Appendix: Surface-to-volume ratio from short-time diffusion of cyclohexane in sintered alumina

A.1 Data and question

A porous body of sintered alumina is filled with cyclohexane, and the proton signal is measured with two short gradient pulses a time t apart. The table gives the apparent diffusion coefficient D(t). Readings and errors are made for this exercise and rounded as data are, so the results describe the model and are no properties of the real substances. Lengths are in µm and times in ms; every symbol below stands for its number in these units.

t (ms)    D (µm²/ms)
1    1.375
2.25    1.352
4    1.332
6.25    1.311
9    1.289
12.25    1.271
16    1.251
20.25    1.232
25    1.215

The errors of the nine readings are independent, have zero mean and share the standard deviation σ = 0.001 µm²/ms, rounding included. Wanted are the diffusion coefficient D₀ of the unconfined liquid, the ratio S/V of wall area to liquid volume, and whatever the data tell about wall curvature and surface relaxation, each with its error.

A.2 Premises

The pulses are short enough for displacement during a pulse to be neglected, and no field gradient acts besides the applied one. The initial magnetization is uniform. With q the wave number set by a pulse, the signal divided by its value at q = 0 is E = 1 − q²⟨x²⟩/2 + O(q⁴), where x is the displacement along the gradient and the average runs over the spins that survive relaxation. The apparent coefficient is D(t) = ⟨x²⟩/(2t), obtained from the limit of small q. The wall orientations are isotropic, so that ⟨x²⟩ = ⟨r²⟩/3 and D(t) = ⟨r²⟩/(6t).

The walls are smooth. The diffusion length ℓ = √(D₀t) is short compared with the radii of curvature and with the distance between walls, so that D(t) may be expanded in √t. The expansion is kept through order t.

A.3 The term in √t

Take a flat reflecting wall with liquid at x > 0 and a spin that starts at x₀. Without the wall its end point y would be Gaussian with mean x₀ and variance 2D₀t. With the wall the end point is distributed as |y|. When y = −u is negative, reflection changes the squared displacement by

(u − x₀)² − (u + x₀)² = −4ux₀.

Let g(s) = exp(−s²/(4D₀t))/√(4πD₀t). The deficit in squared displacement, summed over starting points per unit wall area, is

A = ∫₀^∞ dx₀ ∫₀^∞ du 4ux₀ g(x₀ + u).

With s = x₀ + u, the integral of x₀(s − x₀) from 0 to s is s³/6. Hence

A = (2/3) ∫₀^∞ s³ g(s) ds = (8/(3√π)) (D₀t)^(3/2).

Displacements parallel to the wall are unchanged. In d dimensions ⟨r²⟩ = 2dD₀t − (S/V)A, and division by 2dD₀t gives

D(t)/D₀ = 1 − (4/(3d√π)) (S/V) √(D₀t) + O(t).

For d = 3 the coefficient is 4/(9√π).

A.4 The term in t: curvature

To first order in curvature, the contribution of a wall element to ⟨r²⟩ is linear in the curvature tensor and unchanged by rotation about the normal. It is therefore proportional to 1/R₁ + 1/R₂, the sum of the principal curvatures, counted positive where the liquid lies on the concave side. One solvable shape fixes the factor, and a sphere of radius R filled with liquid serves.

Let U(r, t) be the mean coordinate x at time t of a spin that started at r. It obeys the diffusion equation with zero normal derivative at the wall and starts as U = x. Its Laplace transform, with variable p and k = √(p/D₀), is

Û = x/p − i₁(kr) cos θ/(p k i₁′(kR)),

where i₁(z) = (z cosh z − sinh z)/z². Define i₂(z) = ((z² + 3) sinh z − 3z cosh z)/z³, for which (z³i₂)′ = z³i₁. The average over the sphere of r cos θ · i₁(kr) cos θ is then i₂(kR)/k. Since ⟨(x(t) − x(0))²⟩ = 2⟨x²⟩ − 2⟨xU⟩, where x on the right is the starting coordinate, the transform of the mean squared displacement along x is

(2D₀/p²) i₂(Z)/i₁′(Z), with Z = kR.

Up to terms of relative size exp(−2Z), the ratio is

i₂/i₁′ = (Z² − 3Z + 3)/(Z² − 2Z + 2) = 1 − 1/Z − 1/Z² + 0/Z³ + O(1/Z⁴).

The inverse transforms of p^(−2), p^(−5/2) and p^(−3) are t, 4t^(3/2)/(3√π) and t²/2. This gives ⟨x²⟩, and since D(t) = ⟨x²⟩/(2t), division by 2D₀t yields

D(t)/D₀ = 1 − (4/(3√π)) √(D₀t)/R − D₀t/(2R²) + O(t²).

With S/V = 3/R the second term agrees with A.3. With 1/R₁ + 1/R₂ = 2/R, the third is −(S/V)(D₀t/12)(1/R₁ + 1/R₂). For a general smooth wall the relative change of D is thus −(S/V)D₀tK/12, where K is the mean of 1/R₁ + 1/R₂ over the wall area.

A.5 The term in t: surface relaxation

Let the wall relax the magnetization M with relaxivity ρ, so that D₀∂M/∂n = −ρM for the normal n pointing out of the liquid. To first order in ρ, the weight lost per unit wall area is ρt. The lost paths touch the wall at some time t′ between 0 and t. For a flat wall, the distances of their start and end from the wall are independent half-Gaussians with mean squares 2D₀t′ and 2D₀(t − t′) and means 2√(D₀t′/π) and 2√(D₀(t − t′)/π). Their mean squared normal displacement is therefore

2D₀t − (8D₀/π) √(t′(t − t′)).

The integral of √(t′(t − t′)) over t′ is πt²/8, so the normal direction loses ρD₀t² per unit area. Each of the two parallel directions loses 2ρD₀t². With ε = ρ(S/V)t, these losses and the normalization by surviving spins turn 6D₀t into

D₀t (6 − 5ε)/(1 − ε) = 6D₀t (1 + ε/6 + O(ε²)).

Relaxation thus adds +ρ(S/V)t/6 to D(t)/D₀. Bulk relaxation multiplies all paths by the same factor and cancels.

A.6 The model to be inverted

Collecting the terms,

D(t) = D₀ − a√t + bt,
a = (4/(9√π)) (S/V) D₀^(3/2),
b = −(1/12) (S/V) D₀² G, with G = K − 2ρ/D₀.

Curvature and relaxivity enter through the single combination G. Three coefficients thus determine three quantities,

S/V = 9√π a/(4D₀^(3/2)),
G = −16b/(3√π a√D₀),

and D₀ itself, while K and ρ stay unseparated.

A.7 Least squares in closed form

The nine values s = √t are equally spaced about their mean m = 3. Put w = s − m. Odd moments of w vanish; let v and μ₄ be the means of w² and w⁴, and g₂ = μ₄ − v². Here v = 1.67 ms and g₂ = 2.14 ms². Let ȳ be the mean reading and N = 9. Least squares with 1, w and w² − v, which are mutually orthogonal on the grid, gives the uncorrelated estimates

A₁ = Σwy/(Nv), A₂ = Σ(w² − v)y/(Ng₂),

and ȳ. Rewriting the parabola in s,

D₀ = ȳ − mA₁ + (m² − v)A₂,
a = 2mA₂ − A₁,
b = A₂.

The variances of ȳ, A₁ and A₂ are σ²/N, σ²/(Nv) and σ²/(Ng₂). Therefore

var D₀ = (σ²/N)[1 + m²/v + (m² − v)²/g₂],
var a = (σ²/N)[1/v + 4m²/g₂],
var b = σ²/(Ng₂),
cov(D₀, a) = (σ²/N)[m/v + 2m(m² − v)/g₂],
cov(D₀, b) = (σ²/N)(m² − v)/g₂,
cov(a, b) = (σ²/N) 2m/g₂.

The data give

D₀ = 1.4208 ± 0.0019 µm²/ms,
a = 0.0471 ± 0.0014 µm²/ms^(3/2),
b = 0.00117 ± 0.00023 µm²/ms².

The sum of squared residuals divided by σ² is 3.6, below the six degrees of freedom. The coefficient b exceeds three times its standard error.

A.8 From coefficients to the pore space

To first order in the errors, the logarithm of S/V changes by δa/a − (3/2)δD₀/D₀. Its variance is

var a/a² + (9/4) var D₀/D₀² − 3 cov(D₀, a)/(aD₀).

The covariance is positive: a fit that raises D₀ also raises a, and the two changes act on S/V in opposite directions. The result is

S/V = 0.111 ± 0.0031 µm⁻¹,

a relative error of 2.8 percent. The corresponding length V/S is 9.02 µm.

The logarithm of |G| changes by δb/b − δa/a − δD₀/(2D₀), so its variance is

var b/b² + var a/a² + var D₀/(4D₀²) − 2 cov(a, b)/(ab) − cov(D₀, b)/(D₀b) + cov(D₀, a)/(aD₀).

This gives

G = −0.0627 ± 0.010 µm⁻¹.

If the walls do not relax the spins, K = G is negative: averaged over its area, the wall bulges into the liquid, as the surface of convex grains does. Liquid in closed spherical pores with ρ = 0 would have K > 0 and b < 0, against the fitted sign.

With ρ > 0 the curvature K = G + 2ρ/D₀ is larger than G. A second reading can separate the two. By A.5 the signal at q = 0 decays initially at the rate ρS/V in excess of the bulk rate. Setting K = 0 gives ρ = −GD₀/2, and the excess rate there is

−GD₀(S/V)/2 = 6b/D₀ = 0.0049 ± 0.001 ms⁻¹.

A measured excess below this value means K < 0, and one above it means K > 0.

A.9 Systematic errors

Omitting the term in t. A straight line in √t fitted to the same readings has slope A₁. Its parameters are tied to those of the parabola by

a(line) = a − 2mb,
D₀(line) = D₀ − (m² − v)b.

They yield S/V = 0.0952 µm⁻¹ with a propagated error of 5 × 10⁻⁴ µm⁻¹. This value lies below the result of A.8 by more than three times its own propagated error, which does not contain the omitted term. The omission also raises the sum of squared residuals over σ² by Ng₂b²/σ² = 26.

The fitted parabola lies above the straight line at both ends of the measured range and below it in the middle, and the readings follow this bend. Plotted against √t are the parabola and the readings, each with the fitted straight line subtracted; a reading has the standard deviation σ = 0.001 µm²/ms. Continued to t = 0, the parabola ends 0.0086 µm²/ms above the line, which is the difference between the two values of D₀.

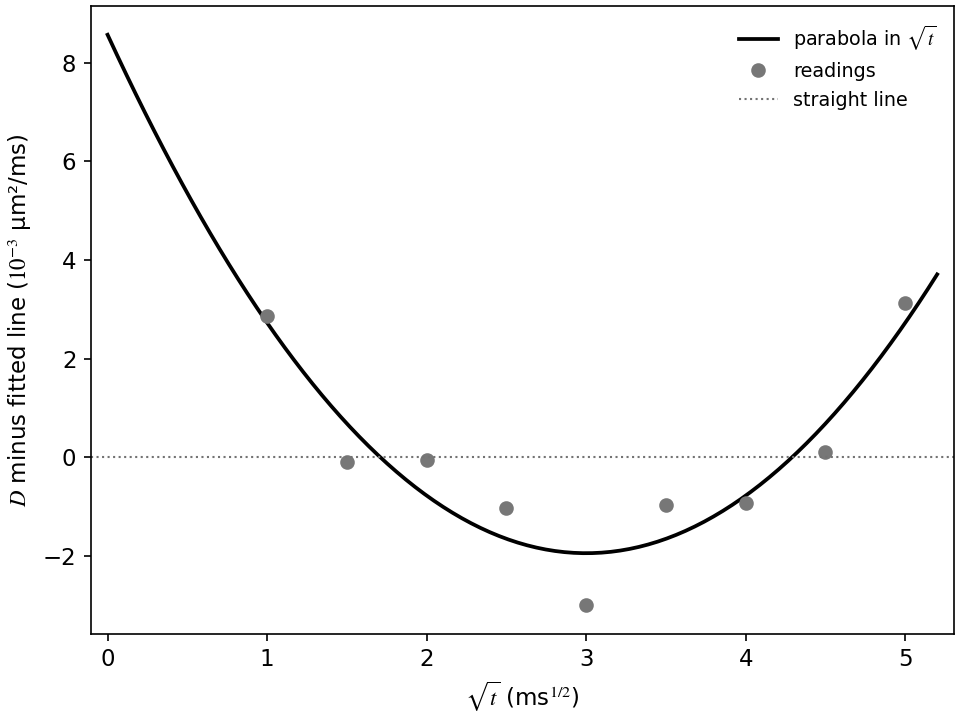

A term in t^(3/2). Suppose that D(t) contains a further term ct^(3/2) = cs³. Write s³ = (m + w)³ and λ = μ₄/v. On the symmetric grid the least-squares parabola replaces w³ by λw, and expansion in s gives the shifts

δD₀ = m(m² − λ)c, δa = (3m² − λ)c, δb = 3mc.

The relative shift of S/V is

[(3m² − λ)/a − 3m(m² − λ)/(2D₀)]c.

It equals the statistical error of A.8 when c = 5.6 × 10⁻⁵ µm²/ms^(5/2), which changes D at the longest time by 0.0070 µm²/ms. For the sphere of A.4 with a reflecting wall, c is zero.

Gradient calibration. The coefficient D is computed from the signal by division by q², and q is proportional to the gradient strength. A gradient value too high by a factor f lowers every D, and with it D₀ and a, by the factor f². D₀^(3/2) is then too low by the factor (f²)^(3/2) = f³. Since S/V is proportional to a/D₀^(3/2), it comes out too high by the factor f³/f² = f. A calibration error of 1 percent therefore gives an error of 1 percent in S/V, which more readings with the same calibration do not reduce.

Range of the expansion. At the longest time the diffusion length is 5.96 µm, and its product with |G| is 0.37. The quoted results hold under the premises of A.2, with the expansion ended at order t; the shifts above state what a term beyond that order would do.

A.10 Result

The readings yield D₀ = 1.421 ± 0.002 µm²/ms, S/V = 0.111 ± 0.0031 µm⁻¹ and K − 2ρ/D₀ = −0.0627 ± 0.010 µm⁻¹, where the errors are one standard deviation and contain the statistical part alone.